## Appendix: Transverse modes of a two-mass string under tension

**Model.** A suspended carbon-nanotube channel is modelled by three segments of length $a$ between two fixed hinges. The two interior joints carry masses $M$ and move by $u_1,u_2$ in one transverse plane, with $u_0=u_3=0$. Each segment has a central potential $V(r)$. Its tension is $T=V'(a)$, positive when stretched. Each interior joint has the bending energy $\tfrac12B(u_{n+1}-2u_n+u_{n-1})^2$, with $B>0$ independent of $T$. The hinges store no bending energy.

**Solution.** For a transverse difference $d$ between neighbours,

$$V\!\left(\sqrt{a^2+d^2}\right)=V(a)+\frac{V'(a)}{2a}\,d^2+O(d^4),$$

so the transverse force constant of a segment is $V'(a)/a=T/a$. The harmonic energy is

$$U=\frac{T}{2a}\left[u_1^2+(u_2-u_1)^2+u_2^2\right]+\frac B2\left[(u_2-2u_1)^2+(u_1-2u_2)^2\right].$$

The equations of motion are $M\ddot u=-Ku$ with

$$K=\frac Ta D+BD^2,\qquad D=\begin{pmatrix}2&-1\\-1&2\end{pmatrix}.$$

The vectors $(1,1)$ and $(1,-1)$ are eigenvectors of $D$ with eigenvalues 1 and 3. Hence

$$M\omega_1^2=\frac Ta+B,\qquad M\omega_2^2=\frac{3T}a+9B.$$

As $T$ is lowered, $\omega_1^2$ vanishes first, at the compression $-T=Ba$.

**Numbers.** The assumed parameters are $a$ = 100 nm, $M$ = 3 × 10⁻²² kg and $B$ = 4 × 10⁻⁴ N/m. The frequencies $f=\omega/2\pi$ are given for zero tension, for an assumed tension, and at buckling.

| $T$ (N) | $f_1$ (MHz) | $f_2$ (MHz) |
|---|---|---|
| 0 | 184 | 551 |
| 10⁻¹⁰ | 344 | 747 |
| −4.00 × 10⁻¹¹ | 0 | 450 |

**General statement.** In an infinite chain with the same energies, a wave $u_n\propto e^{ikna}$ turns the second difference into multiplication by $-4\sin^2(ka/2)$. Therefore

$$M\omega^2=\frac{4T}{a}\sin^2\frac{ka}2+16B\sin^4\frac{ka}2 .$$

The standing waves $u_n\propto\sin(kna)$ with $k=\pi/3a$ and $2\pi/3a$ vanish at both hinges. They give $4\sin^2(ka/2)=1$ and 3, which reproduces both modes of the two-mass model.

For transverse couplings of finite range, write the harmonic energy as $\tfrac12\sum_n\sum_{p\ge1}K_p(u_{n+p}-u_n)^2$. A small uniform tilt $u_n=na\theta$ at fixed axial positions is a rotation combined with a stretch of the spacing to $a/\cos\theta$. Rotation costs no energy, so the cost per site is $Ta\theta^2/2$ to second order, where $T$ is the derivative of the energy per site with respect to the spacing. Equating this to $\tfrac12a^2\theta^2\sum_pp^2K_p$ gives

$$\sum_{p\ge1}p^2K_p=\frac Ta .$$

Here $K_1=T/a+4B$ and $K_2=-B$, which satisfy the rule.

At $T=0$ the dispersion becomes $\omega=4\sqrt{B/M}\,\sin^2(ka/2)$, which tends to $\sqrt{B/M}\,a^2k^2$ as $k\to0$. The two-mass model has $\omega_2/\omega_1=3$ at $T=0$, whereas the quadratic law gives 4 for the same doubling of $k$.

The plot below shows $f=\omega/2\pi$ against $ka$ at $T=0$ and at $T$ = 10⁻¹⁰ N, together with the quadratic law, for $a$ = 100 nm, $M$ = 3 × 10⁻²² kg and $B$ = 4 × 10⁻⁴ N/m; the vertical lines mark the wave numbers of the two-mass modes. At $T=0$ the quadratic law follows the full dispersion at small $k$ but lies well above it at the second mode. Tension raises the frequencies and makes the initial rise linear in $k$.

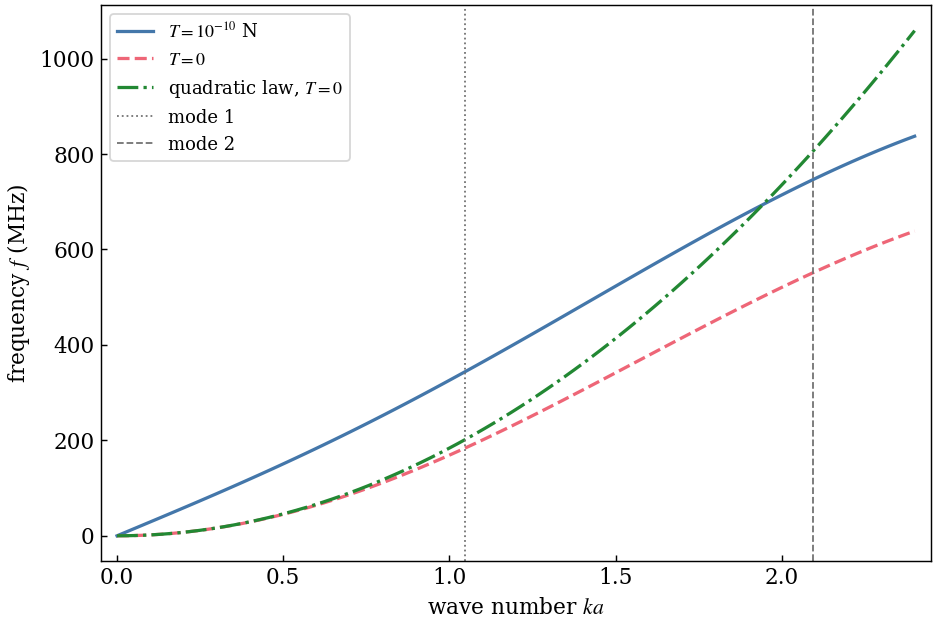

Under compression, a mode of wave number $k$ softens to zero frequency at

$$-T=4Ba\sin^2\frac{ka}{2}.$$

This load increases with $k$ for $0<k\le\pi/a$, so the smallest allowed value $k_{\min}$ sets the buckling load. With $k_{\min}=\pi/3a$ it equals $Ba$, here 4.00 × 10⁻¹¹ N. The continuum Euler load for bending rigidity $Ba^3$ and span $3a$ is $Ba^3k_{\min}^2=\pi^2Ba/9$; the two-mass load is 0.912 times this value.